## Appendix A. Ensemble principle and single-level error bounds for the $1s^2$ and $1s2s$ singlets of Li⁺

### A.1 Problem

Two electrons move about a fixed point nucleus of charge number $Z$ = 3, with the nonrelativistic Hamiltonian

$$
\hat H=\sum_{i=1}^{2}\left(-\frac{\hbar^2\nabla_i^2}{2m_e}-\frac{Ze^2}{4\pi\varepsilon_0 r_i}\right)+\frac{e^2}{4\pi\varepsilon_0 r_{12}} .
$$

The length unit is the Bohr radius $a_0$, and the energy unit is the hartree, $E_h=e^2/(4\pi\varepsilon_0a_0)$ = 27.211 eV. We work in the singlet sector with zero orbital angular momentum and omit the spin factor, so wave functions are symmetric in the two positions. The two lowest levels of this sector are labelled $1s^2$ and $1s2s$. The energy of a normalised state is $E[\phi]=\langle\phi|\hat H|\phi\rangle$.

As an assumed model, both electrons are restricted to the hydrogenic $1s$ and $2s$ orbitals of the unscreened charge $Z$. With $\rho=Zr/a_0$ these are

$$
\eta_n=\left(\frac{Z}{a_0}\right)^{3/2}\frac{P_n(\rho)}{\sqrt{4\pi}\,\rho},\qquad
P_1=2\rho\,e^{-\rho},\qquad
P_2=\frac{\rho}{\sqrt2}\left(1-\frac{\rho}{2}\right)e^{-\rho/2}.
$$

The model space is spanned by three orthonormal singlets, in which the first factor of each product belongs to electron 1:

$$
\chi_0=\eta_1\eta_1,\qquad \chi_1=\frac{\eta_1\eta_2+\eta_2\eta_1}{\sqrt2},\qquad \chi_2=\eta_2\eta_2 .
$$

Trial states are built from the rotated orbitals $\xi_1=\eta_1\cos\theta+\eta_2\sin\theta$ and $\xi_2=-\eta_1\sin\theta+\eta_2\cos\theta$, with $|\theta|\le\pi/4$:

$$
\phi_0=\xi_1\xi_1,\qquad \phi_1=\frac{\xi_1\xi_2+\xi_2\xi_1}{\sqrt2}.
$$

They are orthonormal at each $\theta$. Their ensemble energy is $E_w=w_0E[\phi_0]+w_1E[\phi_1]$, with weights $w_0$ = 0.75 and $w_1$ = 0.25.

1. For $M$ orthonormal trial states with non-increasing, non-negative weights, prove that the error $D$ of the ensemble energy is non-negative. For strictly decreasing weights, bound the error of each level in terms of $D$.
2. Show that the bounds can be attained, and bound the error of the excitation energy for $M=2$.
3. Find the Hamiltonian matrix of the model and its eigenvalues.
4. Evaluate the errors and their bounds for three trial pairs: A, with $\theta=0$; B, which minimises $E_w$; and C, which minimises $E[\phi_1]$ alone.
5. Bracket the ensemble error of pair B with respect to the full Hamiltonian $\hat H$.

### A.2 The principle and the bounds

Let $H$ be a self-adjoint operator, bounded below, whose spectrum begins with the eigenvalues $E_0\le E_1\le\dots\le E_{M-1}$, counted with multiplicity, with orthonormal eigenvectors $\psi_k$. Let $\phi_0,\dots,\phi_{M-1}$ be orthonormal states with finite energies $E[\phi_k]=\langle\phi_k|H|\phi_k\rangle$. The weights obey $w_0\ge\dots\ge w_{M-1}\ge0$, and we set $w_M=0$. Define the single-level errors, their partial sums and the ensemble error by

$$
\delta_k=E[\phi_k]-E_k,\qquad S_k=\sum_{j=0}^{k}\delta_j,\qquad D=\sum_{k=0}^{M-1}w_k\delta_k ,
$$

with $S_{-1}=0$.

**Partial sums.** On the orthogonal complement of $\psi_0,\dots,\psi_k$ the spectrum of $H$, including any continuum, lies at or above $E_k$. Each normalised state therefore satisfies

$$
E[\phi]\ge E_k-\sum_{n=0}^{k}(E_k-E_n)\,|\langle\psi_n|\phi\rangle|^2 .
$$

Add these inequalities for $\phi_0,\dots,\phi_k$ and subtract $E_0+\dots+E_k$. With $Q_n=\sum_{j=0}^{k}|\langle\psi_n|\phi_j\rangle|^2$ the result is

$$
S_k\ge\sum_{n=0}^{k}(E_k-E_n)(1-Q_n)\ge0 . \tag{A1}
$$

The last step uses Bessel's inequality $Q_n\le1$, which holds because the trial states are orthonormal. The statement $S_k\ge0$ is Ky Fan's inequality.

**Abel summation.** Insert $\delta_k=S_k-S_{k-1}$ in $D$ and collect the coefficient of each $S_k$. The boundary terms vanish because $S_{-1}=0$ and $w_M=0$, leaving

$$
D=\sum_{k=0}^{M-1}(w_k-w_{k+1})\,S_k\ge0 . \tag{A2}
$$

Both factors in each term are non-negative. Equation (A2) is the Gross–Oliveira–Kohn principle: the weighted sum of trial energies is an upper bound to the same weighted sum of eigenvalues.

**Single levels.** Now let $w_0>w_1>\dots>w_{M-1}>0$. No term of (A2) can exceed the whole sum, so

$$
0\le S_k\le\frac{D}{w_k-w_{k+1}} . \tag{A3}
$$

Since $\delta_k=S_k-S_{k-1}$ is a difference of two non-negative numbers, it lies between $-S_{k-1}$ and $S_k$. Together with $\delta_0=S_0$, this gives

$$
0\le\delta_0\le\frac{D}{w_0-w_1},\qquad
-\frac{D}{w_{k-1}-w_k}\le\delta_k\le\frac{D}{w_k-w_{k+1}}\quad(1\le k\le M-1). \tag{A4}
$$

At fixed weights, $D\to0$ thus forces every trial energy to its own eigenvalue.

### A.3 Attainment of the bounds and the excitation energy

Rotate two neighbouring eigenvectors into each other,

$$
\phi_k=\psi_k\cos\gamma+\psi_{k+1}\sin\gamma,\qquad
\phi_{k+1}=-\psi_k\sin\gamma+\psi_{k+1}\cos\gamma ,
$$

and take $\phi_j=\psi_j$ for the other states. Then

$$
\delta_k=-\delta_{k+1}=(E_{k+1}-E_k)\sin^2\gamma,\qquad D=(w_k-w_{k+1})\,\delta_k .
$$

The upper bound on $\delta_k$ and the lower bound on $\delta_{k+1}$ both become equalities. The upper bound on the last level is reached by mixing $\psi_{M-1}$ with a higher eigenvector outside the ensemble, where one exists, because then $D=w_{M-1}\delta_{M-1}$. If $w_k=w_{k+1}$ and $E_k<E_{k+1}$, the rotation changes the two trial energies while $D$ stays zero. A strict decrease of the weights between distinct levels is therefore needed for $D$ to control the individual levels.

For $M=2$, the error of the excitation energy $E_1-E_0$ is $\Delta=\delta_1-\delta_0=S_1-2S_0$. Equation (A3) gives

$$
-\frac{2D}{w_0-w_1}\le\Delta\le\frac{D}{w_1}. \tag{A5}
$$

With $w_0+w_1=1$ and $0<w_1<1/2$, this interval has the width $D\,[2/(1-2w_1)+1/w_1]$. The bracket is convex, and its derivative $4/(1-2w_1)^2-1/w_1^2$ vanishes at $w_1=1/4$. The given weights thus minimise the width per unit $D$, and for them

$$
0\le\delta_0\le2D,\qquad -2D\le\delta_1\le4D,\qquad |\Delta|\le4D . \tag{A6}
$$

### A.4 The model matrix

The one-electron part of $\hat H$ is diagonal in the orbitals $\eta_n$, with energies $-Z^2E_h/(2n^2)$. For $s$ orbitals, the angular average of $1/r_{12}$ is the reciprocal of the larger radius. The repulsion between the densities $\eta_i\eta_j$ and $\eta_k\eta_l$ is therefore $ZE_h\,(ij|kl)$, with the pure numbers

$$
(ij|kl)=\int_0^\infty P_iP_j\,Y_{kl}\,d\rho,\qquad
Y_{kl}(\rho)=\frac1\rho\int_0^\rho P_kP_l\,d\rho'+\int_\rho^\infty\frac{P_kP_l}{\rho'}\,d\rho' .
$$

The inner integrals are

$$
Y_{11}=\frac1\rho-\left(1+\frac1\rho\right)e^{-2\rho},\qquad
Y_{12}=\frac{2\sqrt2}{27}(2+3\rho)\,e^{-3\rho/2},
$$

$$
Y_{22}=\frac1\rho-\left(\frac1\rho+\frac34+\frac\rho4+\frac{\rho^2}{8}\right)e^{-\rho}.
$$

The outer integrals follow from $\int_0^\infty\rho^ne^{-b\rho}d\rho=n!/b^{n+1}$:

$$
(11|11)=\frac58,\qquad (11|22)=\frac{17}{81},\qquad (22|22)=\frac{77}{2^9},
$$

$$
(12|12)=\frac{2^4}{3^6},\qquad (11|12)=\frac{2^{12}\sqrt2}{3^3\,7^4},\qquad (22|12)=\frac{2^9\sqrt2}{3^3\,5^5}.
$$

The signs of the last two correspond to orbitals that are both positive at the nucleus. The real symmetric matrix $H_{mn}=\langle\chi_m|\hat H|\chi_n\rangle$ has the elements

$$
\begin{aligned}
H_{00}&=\left[-Z^2+Z(11|11)\right]E_h, & H_{01}&=\sqrt2\,Z(11|12)\,E_h,\\
H_{11}&=\left[-\tfrac58Z^2+Z(11|22)+Z(12|12)\right]E_h, & H_{02}&=Z(12|12)\,E_h,\\
H_{22}&=\left[-\tfrac14Z^2+Z(22|22)\right]E_h, & H_{12}&=\sqrt2\,Z(22|12)\,E_h .
\end{aligned}
$$

For Li⁺ this is

$$
\mathbf H=\begin{pmatrix}
-7.12500 & 0.37910 & 0.06584\\
0.37910 & -4.92953 & 0.03641\\
0.06584 & 0.03641 & -1.79883
\end{pmatrix}E_h ,
$$

and the roots of $\det(\mathbf H-\lambda\mathbf 1)=0$ are

$$
\lambda_0=-7.18926\,E_h,\qquad \lambda_1=-4.86662\,E_h,\qquad \lambda_2=-1.79747\,E_h .
$$

The matrix satisfies the premises of Section A.2 with $E_k=\lambda_k$. By (A2), no orthonormal pair in the model space has an ensemble energy below $w_0\lambda_0+w_1\lambda_1$ = -6.60860 $E_h$.

### A.5 The three trial pairs

In the basis $(\chi_0,\chi_1,\chi_2)$ the trial states have the components

$$
\phi_0:\ \left(\cos^2\theta,\ \frac{\sin2\theta}{\sqrt2},\ \sin^2\theta\right),\qquad
\phi_1:\ \left(-\frac{\sin2\theta}{\sqrt2},\ \cos2\theta,\ \frac{\sin2\theta}{\sqrt2}\right).
$$

Forming the expectation values and reducing the products of sines and cosines to multiple angles gives

$$
E[\phi_0]=H_{00}+f(\theta)+g(\theta),\qquad E[\phi_1]=H_{11}-2g(\theta), \tag{A7}
$$

where $f=p(\cos2\theta-1)+q\sin2\theta$ and $g=u(\cos4\theta-1)+v\sin4\theta$. The four coefficients are

$$
\begin{aligned}
p&=\tfrac12(H_{00}-H_{22})=-2.66309\,E_h,\\
q&=\tfrac{1}{\sqrt2}(H_{01}+H_{12})=0.29381\,E_h,\\
u&=\tfrac18(H_{00}+H_{22})-\tfrac14(H_{11}+H_{02})=0.10044\,E_h,\\
v&=\tfrac{1}{2\sqrt2}(H_{01}-H_{12})=0.12116\,E_h .
\end{aligned}
$$

Pair A has $f=g=0$, so its energies are $H_{00}$ and $H_{11}$.

For pair B, the angle-dependent part of $E_w$ is $w_0f+(w_0-2w_1)g$. Its derivative vanishes when

$$
w_0\,(q\cos2\theta-p\sin2\theta)+2(w_0-2w_1)(v\cos4\theta-u\sin4\theta)=0 .
$$

The minimum on the allowed interval is at the root $\theta_B$ = -0.07298 rad. Because $E_w$ and $D$ differ by a constant, this angle also minimises $D$, although the eigenvalues do not enter its determination.

For pair C, minimising $E[\phi_1]$ means maximising $g$. Since $u>0$, the maximum lies at $\theta_C=\tfrac14\arctan(v/u)$ = 0.21965 rad.

Inserting the angles in (A7) and subtracting the eigenvalues gives the following table.

| Quantity | Pair A | Pair B | Pair C |
|---|---|---|---|
| $E[\phi_0]/E_h$ | -7.12500 | -7.17853 | -6.69023 |
| $E[\phi_1]/E_h$ | -4.92953 | -4.85129 | -5.04340 |
| $E_w/E_h$ | -6.57613 | -6.59672 | -6.27852 |
| $D/E_h$ | 0.03247 | 0.01188 | 0.33008 |
| $\delta_0/E_h$ | 0.06426 | 0.01073 | 0.49903 |
| $\delta_1/E_h$ | -0.06290 | 0.01533 | -0.17678 |
| $\Delta/E_h$ | -0.12717 | 0.00460 | -0.67581 |
| $2D/E_h$ | 0.06494 | 0.02376 | 0.66016 |
| $4D/E_h$ | 0.12988 | 0.04752 | 1.32032 |

All three columns satisfy (A6).

**Pair A.** The error $\delta_1$ is negative: orthogonality to the trial ground state does not make $E[\phi_1]$ an upper bound to $\lambda_1$. Invariance of the trace gives $S_1=\lambda_2-H_{22}$ = 0.00136 $E_h$, so the term $w_1S_1$ supplies 1.0 percent of $D$ in (A2). The rest comes from $S_0$. Accordingly, $\delta_0$ reaches 99.0 percent of its upper bound, and $\delta_1$ reaches 96.9 percent of its lower bound.

**Pair B.** The ensemble error is

$$
D=0.75\times0.01073\,E_h+0.25\times0.01533\,E_h=0.01188\,E_h ,
$$

and (A4) becomes

$$
0\le\delta_0\le0.02376\,E_h,\qquad -0.02376\,E_h\le\delta_1\le0.04752\,E_h .
$$

Both errors are smaller in magnitude than for pair A, and $\delta_1$ is now positive. The trial excitation energy is 63.33 eV, against the model value $\lambda_1-\lambda_0$ = 63.20 eV. The difference, 0.13 eV, lies within the bound $4D$ = 1.29 eV.

**Pair C.** Minimising the upper trial energy alone takes it 0.17678 $E_h$ below $\lambda_1$. The inequality $S_1\ge0$ then requires $\delta_0\ge|\delta_1|$, so the ground-state error is at least as large. This pair has the largest $D$ of the three.

The error $\delta_0$ stays positive as the orbitals are rotated, while $\delta_1$ changes sign, and both remain within the bounds (A6), which are narrowest at pair B. The figure shows the errors and bounds against $\theta$ for $Z$ = 3, $w_0$ = 0.75 and $w_1$ = 0.25; pair C lies beyond its right edge. Near pair A, $\delta_0$ almost touches $2D$ and $\delta_1$ almost touches $-2D$, whereas on the other side of pair B, where $\delta_0$ is smallest, $\delta_1$ comes close to $4D$.

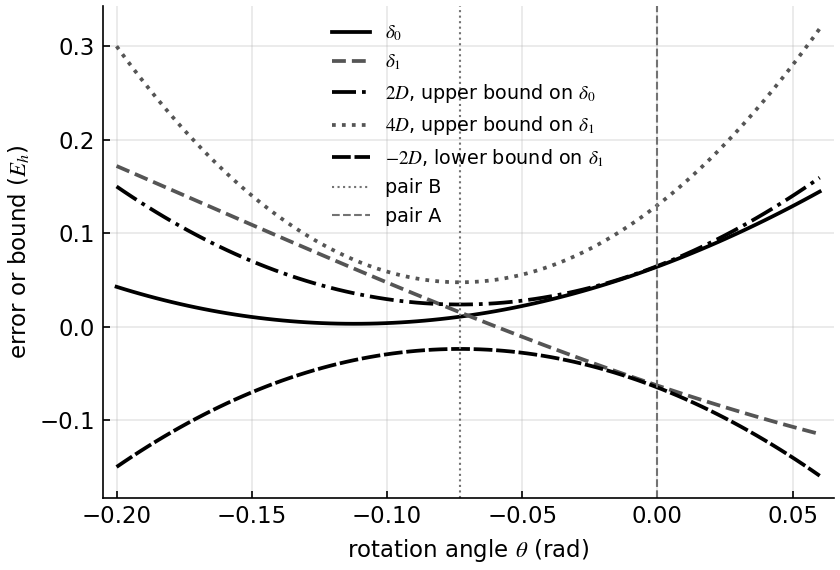

### A.6 The full Hamiltonian

From here on, $E_0$ and $E_1$ denote the levels of $\hat H$ in the singlet sector. By the Hunziker–van Winter–Zhislin theorem, the essential spectrum begins at the one-electron ground energy $-Z^2E_h/2$ = -4.5 $E_h$. Since $\lambda_1$ lies below this threshold, the min–max principle guarantees two discrete levels, with $E_0\le\lambda_0$ and $E_1\le\lambda_1$. Section A.2 then applies to $\hat H$, with the ensemble error

$$
D_{\rm ion}=E_w-(w_0E_0+w_1E_1)=D+\sum_{k=0}^{1}w_k(\lambda_k-E_k)\ge D .
$$

The error of level $k$ becomes $\delta_k+(\lambda_k-E_k)$, so a negative $\delta_1$ in the table does not fix the sign of the error with respect to $\hat H$.

To bound $w_0E_0+w_1E_1$ from above, apply (A2) to the orthonormal pair $\chi_0,\chi_1$ built from hydrogenic orbitals of a common variable charge $\zeta$. Each orbital has kinetic energy $\zeta^2E_h/(2n^2)$ and nuclear attraction energy $-Z\zeta E_h/n^2$, and the repulsion is proportional to $\zeta$. Hence

$$
E_w(\zeta)=\left[\tau(\zeta^2-2Z\zeta)+G\zeta\right]E_h ,
$$

with $\tau=w_0+\tfrac58w_1$ = 0.90625 and $G=w_0(11|11)+w_1[(11|22)+(12|12)]$ = 0.52671. The minimum is $-\tau\zeta_*^2E_h$, at $\zeta_*=Z-G/(2\tau)$ = 2.7094.

For a lower bound, drop the positive repulsion from $\hat H$. The min–max principle gives $E_0\ge-Z^2E_h$ and $E_1\ge-\tfrac58Z^2E_h$, whose weighted sum is $-\tau Z^2E_h$. Therefore

$$
-8.1562\,E_h\le w_0E_0+w_1E_1\le-6.6527\,E_h .
$$

Subtracting these limits from the ensemble energy of pair B gives

$$
0.0559\,E_h\le D_{\rm ion}\le1.5595\,E_h .
$$

The lower limit exceeds the model value $D$ = 0.0119 $E_h$. The intervals of Section A.5 thus bound the errors of pair B with respect to the model eigenvalues. With respect to the levels of $\hat H$, the bounds (A6) hold with $D_{\rm ion}$ in place of $D$, and hence also with its upper limit of 1.5595 $E_h$.